\section*{Slip-back length after loss of dislocation-free growth}

\subsection*{The premises}

\textbf{Student.} A crystal grows free of dislocations up to some moment, and then dislocations appear at the interface with the melt. I can see that this may spoil what grows afterwards. Why should it cost me any of the crystal that was already finished?

\textbf{Lecturer.} Because a dislocation under shear stress glides through the lattice that is already there. If it glides away from the melt, it enters crystal that grew before the loss. The slip-back length $S$ is the axial length of this older crystal that the dislocations cross. It is measured in the crystal, from the lattice plane that lay at the interface at the moment of the loss. We shall calculate it from five premises.

First, the crystal is a rigid cylinder of diameter $D$ with a flat interface. We work in the frame in which the interface is at rest, and $z\ge 0$ is the distance from the interface into the solid. The lattice moves towards larger $z$ at the constant pull speed $V>0$, both before and after the loss. Since the interface is at rest, $V$ is also the rate at which the crystal lengthens.

Second, the temperature is steady in this frame and falls linearly along the path of the dislocation,
\begin{equation}
T(z)=T_m-Gz ,
\label{eq:temp}
\end{equation}
where $T_m$ is the absolute melting temperature and $G>0$ is the magnitude of the axial gradient.

Third, glide is thermally activated, with no threshold stress and no obstacles. The glide speed relative to the lattice is
\begin{equation}
w=w_0\left(\frac{\tau}{\tau_0}\right)^{m}\exp\left(-\frac{Q}{kT}\right).
\label{eq:glide}
\end{equation}
Here $\tau$ is the resolved shear stress and $k$ is Boltzmann's constant. The activation energy $Q$, the exponent $m$ and the reference values $w_0$ and $\tau_0$ are positive constants.

Fourth, $\tau$ is constant along the path and drives the dislocation away from the interface.

Fifth, the first dislocation starts at $z=0$ at the time $t=0$. The normal of its glide plane makes an angle $\beta$ with the crystal axis, with $0<\beta<\pi/2$. We follow a point of the line that moves along the direction of steepest slope of this plane and stays inside the crystal. The axial component of its glide velocity is then $w\sin\beta$, and the sideways component is $w\cos\beta$.

\textbf{Student.} You have prescribed both the temperature and the stress. Should a thermal stress not be calculated from the temperature?

\textbf{Lecturer.} That calculation would need the temperature throughout the crystal and the conditions on its surface, whereas \eqref{eq:temp} gives the temperature along one path. The stress is therefore a separate premise. It stands for the total resolved stress on the moving line, including any contribution from other dislocations. Once we have the result, we can let the stress vary and see what changes.

\subsection*{The decay length of the glide speed}

\textbf{Student.} Then start with the speed. The law \eqref{eq:glide} is exponential in $1/T$, and I do not see how it becomes exponential in $z$.

\textbf{Lecturer.} Call the axial glide speed at the interface
\begin{equation}
v_m=w_0\sin\beta\left(\frac{\tau}{\tau_0}\right)^{m}\exp\left(-\frac{Q}{kT_m}\right).
\label{eq:vm}
\end{equation}
Since the stress and the angle are constant, they cancel in the ratio of the speeds at two positions. The axial speed given by the Arrhenius law, which I write as $v_A$, is thus
\begin{equation}
v_A(z)=v_m\exp\left[-\frac{Q}{k}\left(\frac{1}{T(z)}-\frac{1}{T_m}\right)\right].
\label{eq:ratio}
\end{equation}
Insert \eqref{eq:temp} and bring the two fractions to a common denominator:
\begin{equation}
\frac{Q}{k}\left(\frac{1}{T_m-Gz}-\frac{1}{T_m}\right)
=\frac{QGz}{kT_m^{2}}\,\frac{1}{1-Gz/T_m}.
\label{eq:exponent}
\end{equation}
The right side contains a length and a pure number,
\begin{equation}
\ell=\frac{kT_m^{2}}{QG},\qquad \varepsilon=\frac{kT_m}{Q}=\frac{G\ell}{T_m},
\label{eq:ell}
\end{equation}
in terms of which
\begin{equation}
v_A(z)=v_m\exp\left(-\frac{z/\ell}{1-\varepsilon z/\ell}\right),\qquad 0\le z<\frac{T_m}{G}.
\label{eq:vA}
\end{equation}
The quantity $\varepsilon z/\ell=Gz/T_m$ is the fractional fall of the temperature below melting. Keeping the exponent to first order in $z$ gives
\begin{equation}
v(z)=v_m\,e^{-z/\ell}.
\label{eq:v}
\end{equation}
This function has the same value and the same slope at the interface as $v_A$. It falls by a factor $e$ over each distance $\ell$, which corresponds to a temperature fall of $G\ell=kT_m^2/Q$.

\textbf{Student.} You expanded about the interface, and I suspect that you are about to integrate to infinity.

\textbf{Lecturer.} I am, so we must keep two problems apart. In the exponential model we take \eqref{eq:v} as the speed for all $z\ge0$, and we call its slip-back length $S$. In the Arrhenius model we keep \eqref{eq:vA}, and we call its slip-back length $S_A$. We solve the first problem and then prove bounds on the second in terms of the first.

\subsection*{Two coordinates and one integral}

\textbf{Student.} The first problem looks like one line. The hot layer has thickness $\ell$, the crystal passes through it in a time $\ell/V$, and so the dislocation runs a distance $v_m\ell/V$. I even get that by integrating $v_m e^{-Vt/\ell}$ over all times.

\textbf{Lecturer.} Your integral puts the dislocation at $z=Vt$. That is the position of the lattice plane on which it started, and the dislocation leaves that plane as soon as it glides. Its velocity in our frame is the velocity of the lattice plus its velocity relative to the lattice:
\begin{equation}
\frac{dz}{dt}=V+v(z),\qquad z(0)=0 .
\label{eq:motion}
\end{equation}
Both terms are positive, because the pulling and the glide both lead away from the melt. By gliding, the dislocation reaches cold material sooner than you allowed, and so it slows down sooner.

\textbf{Student.} But then $dz/dt$ exceeds $V$, and $z$ grows without bound. How can a finite length come out?

\textbf{Lecturer.} The coordinate $z$ does not measure crystal crossed, since it grows even for a dislocation that is fixed in the lattice. We need a coordinate attached to the crystal:
\begin{equation}
s=z-Vt .
\label{eq:s}
\end{equation}
Each lattice plane keeps its value of $s$. The plane $s=0$ lay at the interface at the moment of the loss. Planes with $s>0$ grew earlier, and planes with $s<0$ grew later. For the moving dislocation, \eqref{eq:motion} gives $ds/dt=v(z)$, and $S$ is the limit of $s$ at long times.

Because $dz/dt\ge V>0$, the position $z$ increases monotonically and takes every value from zero to infinity once. We may therefore use it in place of time as the independent variable. By the chain rule,
\begin{equation}
\frac{ds}{dz}=\frac{ds/dt}{dz/dt}=\frac{v(z)}{V+v(z)} .
\label{eq:dsdz}
\end{equation}
This is the fraction of each step $dz$ that is made by glide, the rest being made by pulling. Its derivation did not use the form of $v(z)$, so it holds for any steady, non-negative speed profile.

Now insert \eqref{eq:v} and define the speed ratio
\begin{equation}
r=\frac{v_m}{V}.
\label{eq:r}
\end{equation}
The numerator in \eqref{eq:dsdz} is then $-\ell$ times the derivative of the denominator, so that
\begin{equation}
\frac{ds}{dz}=\frac{r e^{-z/\ell}}{1+r e^{-z/\ell}}
=-\ell\,\frac{d}{dz}\ln\left(1+r e^{-z/\ell}\right).
\label{eq:primitive}
\end{equation}
Integrating from the interface, where $s=0$, gives
\begin{equation}
s(z)=\ell\ln(1+r)-\ell\ln\left(1+r e^{-z/\ell}\right).
\label{eq:sz}
\end{equation}
The second term tends to zero as $z\to\infty$. What remains is the slip-back length,
\begin{equation}
\boxed{\,S=\ell\ln\left(1+\frac{v_m}{V}\right),\qquad \ell=\frac{kT_m^{2}}{QG}\,}
\label{eq:S}
\end{equation}
and the second term of \eqref{eq:sz} tells us how much of it is still to be run when the dislocation is at $z$:
\begin{equation}
S-s(z)=\ell\ln\left(1+r e^{-z/\ell}\right).
\label{eq:rest}
\end{equation}

\subsection*{Slow and fast dislocations}

\textbf{Student.} My answer was $\ell r$. Is there no case in which it is right?

\textbf{Lecturer.} It is the limit for slow dislocations. For $q>0$ we have $1-q<1/(1+q)<1$. Integrating from $0$ to $r$ and multiplying by $\ell$ gives
\begin{equation}
\ell\left(r-\frac{r^{2}}{2}\right)<S<\ell r .
\label{eq:slow}
\end{equation}
Your estimate is thus an upper bound, and it exceeds $S$ by less than a fraction $r/2$ of itself. For $r\ll1$ the dislocation stays close to its starting plane, as you supposed.

\textbf{Student.} And for fast ones? I find it hard to believe that multiplying the speed by ten adds a mere few $\ell$.

\textbf{Lecturer.} For $r>1$ there is a distance at which the glide speed has dropped to the pull speed. Setting $v(z_*)=V$ gives $z_*=\ell\ln r$, and \eqref{eq:primitive} becomes
\begin{equation}
\frac{ds}{dz}=\frac{1}{1+e^{(z-z_*)/\ell}} .
\label{eq:step}
\end{equation}
This is a step from one to zero, centred on $z_*$ and rounded over a few $\ell$. Well before $z_*$ the motion is mostly glide, and well beyond it the motion is mostly pulling. Multiplying $v_m$ by ten moves the step outwards by $\ell\ln 10$ without changing its shape. From $1+r=r(1+1/r)$ we also get
\begin{equation}
S=z_*+\ell\ln\left(1+\frac1r\right),\qquad 0<S-z_*<\frac{\ell}{r}.
\label{eq:fast}
\end{equation}
For $r\gg1$, the slip-back length therefore approaches the distance from the interface at which glide and pulling are equally fast.

\subsection*{The course in time}

\textbf{Student.} The speed \eqref{eq:v} is positive everywhere, so the dislocation does not stop. You removed time from the problem, and your finite length might take longer to develop than the whole growth run.

\textbf{Lecturer.} Then let us solve \eqref{eq:motion} in time. The substitution $u=e^{z/\ell}$ makes it linear:
\begin{equation}
\frac{du}{dt}=\frac{u}{\ell}\left(V+\frac{v_m}{u}\right)=\frac{V}{\ell}\,(u+r),\qquad u(0)=1 .
\label{eq:u}
\end{equation}
Hence $u+r$ grows exponentially from the initial value $1+r$,
\begin{equation}
e^{z(t)/\ell}+r=(1+r)\,e^{Vt/\ell}.
\label{eq:zt}
\end{equation}
Solve for $z(t)$ and subtract $Vt=\ell\ln e^{Vt/\ell}$. The crystal length crossed up to time $t$ is
\begin{equation}
s(t)=\ell\ln\left[1+r\left(1-e^{-Vt/\ell}\right)\right].
\label{eq:st}
\end{equation}
Its limit at long times is \eqref{eq:S} again. To find the time $t_f$ at which a fraction $f<1$ of the total has been run, put $s=f\ell\ln(1+r)$. The square bracket must then equal $(1+r)^f$, and so
\begin{equation}
t_f=\frac{\ell}{V}\,\ln\frac{r}{1+r-(1+r)^{f}} .
\label{eq:tf}
\end{equation}
The time scale is your $\ell/V$, the time needed to grow one decay length.

\textbf{Student.} Formula \eqref{eq:S} diverges when $V$ goes to zero. Is that not a sign of an error?

\textbf{Lecturer.} It is a property of the exponential model, in which \eqref{eq:v} is the speed for all $z\ge0$. Let $V\to0$ in \eqref{eq:st} at fixed $t$, with the temperature profile held. Then $r(1-e^{-Vt/\ell})\to v_mt/\ell$, and
\begin{equation}
s(t)\to\ell\ln\left(1+\frac{v_mt}{\ell}\right).
\label{eq:stop}
\end{equation}
This grows without bound. Without pulling, the speed $ds/dt=v_m/(1+v_mt/\ell)$ falls as $1/t$ at long times, and its integral diverges. With pulling, $z\ge Vt$, so the speed is at most $v_me^{-Vt/\ell}$ and its integral converges. In the exponential model it is the continued pulling that makes $S$ finite.

\subsection*{Later dislocations}

\textbf{Student.} You have followed a single dislocation. Suppose that more keep forming at the interface, and that others multiply behind the first. Could one of them not get farther?

\textbf{Lecturer.} Take one that obeys the same speed law and starts at a time $t_0\ge0$ at a distance $z_0$. It starts on the lattice plane $s=z_0-Vt_0$. Equation \eqref{eq:dsdz} does not contain the time, so its remaining run is given by \eqref{eq:rest} with $z=z_0$. Its final position in the crystal is
\begin{equation}
s_\infty=z_0-Vt_0+\ell\ln\left(1+re^{-z_0/\ell}\right)
=\ell\ln\left(e^{z_0/\ell}+r\right)-Vt_0 .
\label{eq:late}
\end{equation}
This increases with $z_0$. If the new dislocation starts at or behind the first, then $z_0\le z(t_0)$, and \eqref{eq:zt} gives
\begin{equation}
s_\infty\le\ell\ln\left[(1+r)\,e^{Vt_0/\ell}\right]-Vt_0=S .
\label{eq:front}
\end{equation}
So $S$ bounds the whole population, provided that no source acts ahead of the first dislocation. One that starts at the interface at time $t_0$ ends at $S-Vt_0$. Those formed there after the time $S/V$ do not reach the older crystal at all. If several glide systems with the same $Q$ start together at the interface, they share the same $\ell$, and the one with the largest $v_m$ sets the slip-back length.

\subsection*{Dependence on stress and growth conditions}

\textbf{Student.} I still distrust the constant stress. If I know $\tau$ poorly, I know $v_m$ poorly. What is the formula worth then?

\textbf{Lecturer.} Differentiate \eqref{eq:S} at fixed $\ell$:
\begin{equation}
\frac{\partial S}{\partial\ln v_m}=-\frac{\partial S}{\partial\ln V}=\ell\,\frac{r}{1+r}<\ell .
\label{eq:sens}
\end{equation}
An error of a factor of two in $v_m$ therefore changes $S$ by less than $\ell\ln2$. By \eqref{eq:vm}, an error of a factor of two in $\tau$ changes it by less than $m\ell\ln2$. Likewise, doubling the pull speed at fixed gradient and stress shortens $S$ by less than $\ell\ln2$. The gradient enters through the prefactor: at fixed $v_m$ and $V$, doubling $G$ halves $S$.

\textbf{Student.} That covers a wrong constant. What about a stress that changes along the path?

\textbf{Lecturer.} The integrand $v/(V+v)$ increases with $v$, since its derivative is $V/(V+v)^2$. A speed profile that is nowhere larger than another therefore gives a slip-back length that is no larger. Suppose that a steady stress $\tau(z)$ stays between $\tau_1$ and $\tau_2>\tau_1$, and let $r_1$ and $r_2$ be the speed ratios for these two constant stresses. Then
\begin{equation}
\ell\ln(1+r_1)\le S\le\ell\ln(1+r_2).
\label{eq:bracket}
\end{equation}
If instead the stress decays as $\tau(0)e^{-z/\lambda}$, the factor $\tau^m$ multiplies \eqref{eq:v} by $e^{-mz/\lambda}$. The speed is again an exponential, and \eqref{eq:S} holds with $v_m$ evaluated at $\tau(0)$ and with $\ell$ replaced by $\ell'$, where
\begin{equation}
\frac{1}{\ell'}=\frac{1}{\ell}+\frac{m}{\lambda}.
\label{eq:ellprime}
\end{equation}

\subsection*{The error of the exponential model}

\textbf{Student.} You still owe me the Arrhenius model. A fast dislocation does much of its gliding several $\ell$ from the interface, and that is where your expansion is in doubt.

\textbf{Lecturer.} Return to constant stress and use \eqref{eq:dsdz} with $v_A$. This speed tends to zero as $z\to T_m/G$, and we set it to zero beyond. Take the exponent in \eqref{eq:vA} as the variable of integration:
\begin{equation}
y=\frac{z/\ell}{1-\varepsilon z/\ell},\qquad
z=\frac{\ell y}{1+\varepsilon y},\qquad
dz=\frac{\ell\,dy}{(1+\varepsilon y)^{2}} .
\label{eq:y}
\end{equation}
As $z$ runs from $0$ to $T_m/G$, the variable $y$ runs from $0$ to infinity, and $v_A=v_me^{-y}$. Therefore
\begin{equation}
S_A=\ell\int_0^\infty\frac{\phi(y)\,dy}{(1+\varepsilon y)^{2}},\qquad
\phi(y)=\frac{re^{-y}}{1+re^{-y}} .
\label{eq:SA}
\end{equation}
By \eqref{eq:primitive}, the integral of $\phi$ alone is $\ln(1+r)$. Thus $S_A/S$ is the mean of $(1+\varepsilon y)^{-2}$ with the normalised weight $\phi(y)/\ln(1+r)$. The averaged function is less than one for $y>0$, so $S_A<S$.

\textbf{Student.} An upper bound could be far too high. I want a lower one as well.

\textbf{Lecturer.} The averaged function is convex, because its second derivative $6\varepsilon^2(1+\varepsilon y)^{-4}$ is positive. By Jensen's inequality, the mean of a convex function is at least its value at the mean argument $\bar y$. To find $\bar y$, write $\phi$ as the derivative of $-\ln(1+re^{-y})$ and integrate by parts. The boundary terms vanish, and the substitution $q=re^{-y}$ gives
\begin{equation}
\int_0^\infty y\,\phi\,dy=\int_0^\infty\ln\left(1+re^{-y}\right)dy
=\int_0^r\frac{\ln(1+q)}{q}\,dq=-\mathrm{Li}_2(-r).
\label{eq:moment}
\end{equation}
The last equality is the integral definition of the dilogarithm $\mathrm{Li}_2$. We obtain
\begin{equation}
\frac{S}{(1+\varepsilon\bar y)^{2}}\le S_A<S,\qquad
\bar y=\frac{-\mathrm{Li}_2(-r)}{\ln(1+r)} .
\label{eq:bounds}
\end{equation}
A convex function lies above its tangent, so $(1+\varepsilon\bar y)^{-2}\ge1-2\varepsilon\bar y$. The relative difference $(S-S_A)/S$ is therefore at most $2\varepsilon\bar y$.

In the exponential model, $\ell\bar y$ is the mean distance from the interface at which the glide takes place. Hence $\varepsilon\bar y=G\ell\bar y/T_m$ is the fractional fall of temperature at that distance. The condition $\varepsilon\bar y\ll1$ is the precise meaning of ``near melting'' for \eqref{eq:S}.

\textbf{Student.} Your Arrhenius integral follows the linear profile down to zero temperature. I do not want the answer to depend on that.

\textbf{Lecturer.} Then keep the linear profile up to some distance $z_1$, and beyond it allow any steady profile for which the speed stays at or below \eqref{eq:v}. The integrand increases with the speed, so by \eqref{eq:rest} the part of the run made beyond $z_1$ lies between zero and
\begin{equation}
\Delta(z_1)=\ell\ln\left(1+re^{-z_1/\ell}\right).
\label{eq:tail}
\end{equation}
The speed $v_A$ meets this condition. Any other such continuation changes $S_A$ by at most $\Delta(z_1)$.

\subsection*{The side surface and the range of validity}

\textbf{Student.} The diameter has dropped out. On an inclined plane the dislocation might reach the side of the crystal before it has run the length $S$.

\textbf{Lecturer.} The diameter enters through the fifth premise. The sideways and axial glide speeds are in the ratio $\cot\beta$, so the full run carries the point sideways by $S\cot\beta$. If it starts at a distance $\rho$ from the axis, the triangle inequality shows that it stays inside whenever
\begin{equation}
\rho+S\cot\beta<\frac{D}{2}.
\label{eq:inside}
\end{equation}
If the point does meet the surface, its run ends there and is shorter than $S$.

The result \eqref{eq:S} thus holds for a constant pull speed, a steady axial speed of the form \eqref{eq:v}, a start at the interface and a path inside the crystal. With constant stress, activated glide and a linear temperature fall, the decay length is that of \eqref{eq:ell}, and \eqref{eq:bounds} brackets the effect of linearising the exponent.

\subsection*{Numerical illustration}

\textbf{Student.} Then take float-zone silicon of diameter 100~mm, pulled at 3~mm/min with a gradient of 10000~K/m. How much crystal is lost?

\textbf{Lecturer.} We represent it by a model crystal with an assumed melting temperature of 1700~K, an assumed activation energy of 2.2~eV and an assumed axial glide speed at the interface of 2~mm/s. The last of these contains the stress. We also assume a cubic lattice, a $[001]$ axis, a $(111)$ glide plane and a start on the axis. The numbers that follow belong to this model.

The pull speed is 0.0500~mm/s, so the speed ratio is $r=40$. Equation \eqref{eq:ell} gives a decay length of 11.3~mm, over which the temperature falls by 113~K. The slip-back length of the exponential model is
\begin{equation}
S=\ell\ln(1+r)=42.0\ \mathrm{mm},
\label{eq:number}
\end{equation}
or 0.42 times the diameter. Your first estimate, $\ell r$, would be 453~mm, more than ten times as much. Glide and pulling are equally fast at a distance $z_*$ of 41.8~mm, which is within $\ell/r$ of $S$, as \eqref{eq:fast} requires.

By \eqref{eq:tf}, a fraction 0.9 of the run is complete after 259~s, during which the crystal grows by 13.0~mm. If the assumed glide speed were doubled, $S$ would increase by 7.7~mm.

\textbf{Student.} And does this case pass the conditions that you derived?

\textbf{Lecturer.} For the assumed orientation, $\cos\beta=1/\sqrt3$ and $\cot\beta=1/\sqrt2$. The sideways displacement is 29.7~mm, less than the radius of 50~mm, so \eqref{eq:inside} is satisfied.

For the linearisation we have $\varepsilon=0.0666$ and $\bar y=2.27$, so that $\varepsilon\bar y=0.151$. The bounds \eqref{eq:bounds} place $S_A$ between 31.7~mm and 42.0~mm, and numerical integration of \eqref{eq:SA} gives 32.5~mm. Changing the temperature profile beyond one diameter from the interface, within the condition stated for \eqref{eq:tail}, alters this by at most 0.066~mm.

With the full Arrhenius law, the model crystal therefore loses 32.5~mm of the length grown before the dislocations appeared. The closed formula gives the upper bound of 42.0~mm, which is 29 per cent larger.

The glide speed $v_m$ at the interface is varied in the figure, which shows $S$, $S_A$ and the lower bound from \eqref{eq:bounds} at fixed $V=0.0500$~mm/s, $\ell=11.3$~mm and $\varepsilon=0.0666$. Once $v_m$ is well above $V$, the curve for $S$ becomes a straight line on the logarithmic axis, and each further factor of ten adds only about $\ell\ln 10=26.1$~mm. The Arrhenius length $S_A$ falls increasingly short of $S$, because faster dislocations glide in colder crystal, but it stays close to its lower bound over the whole range shown.

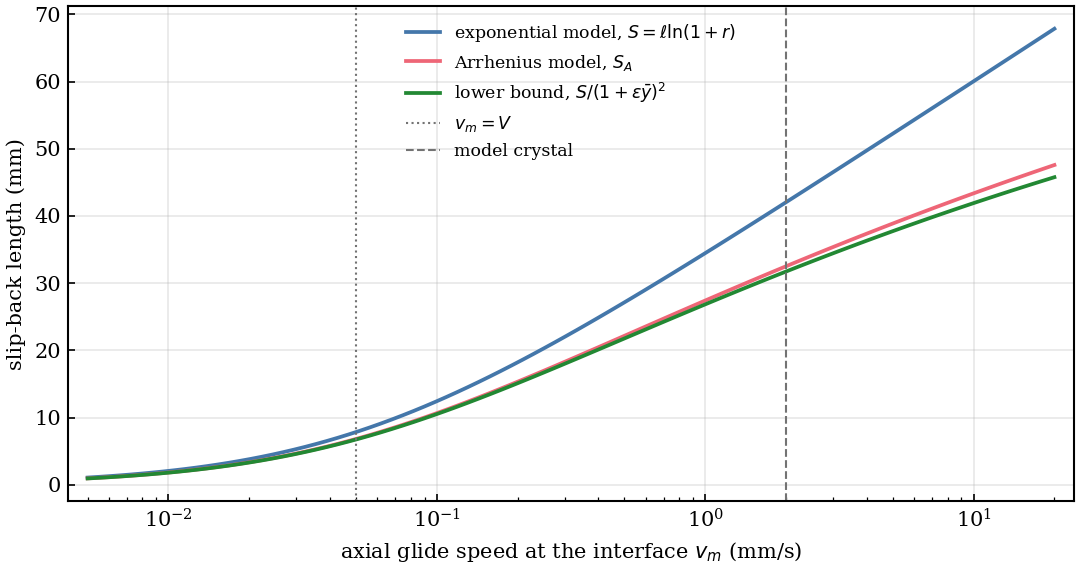

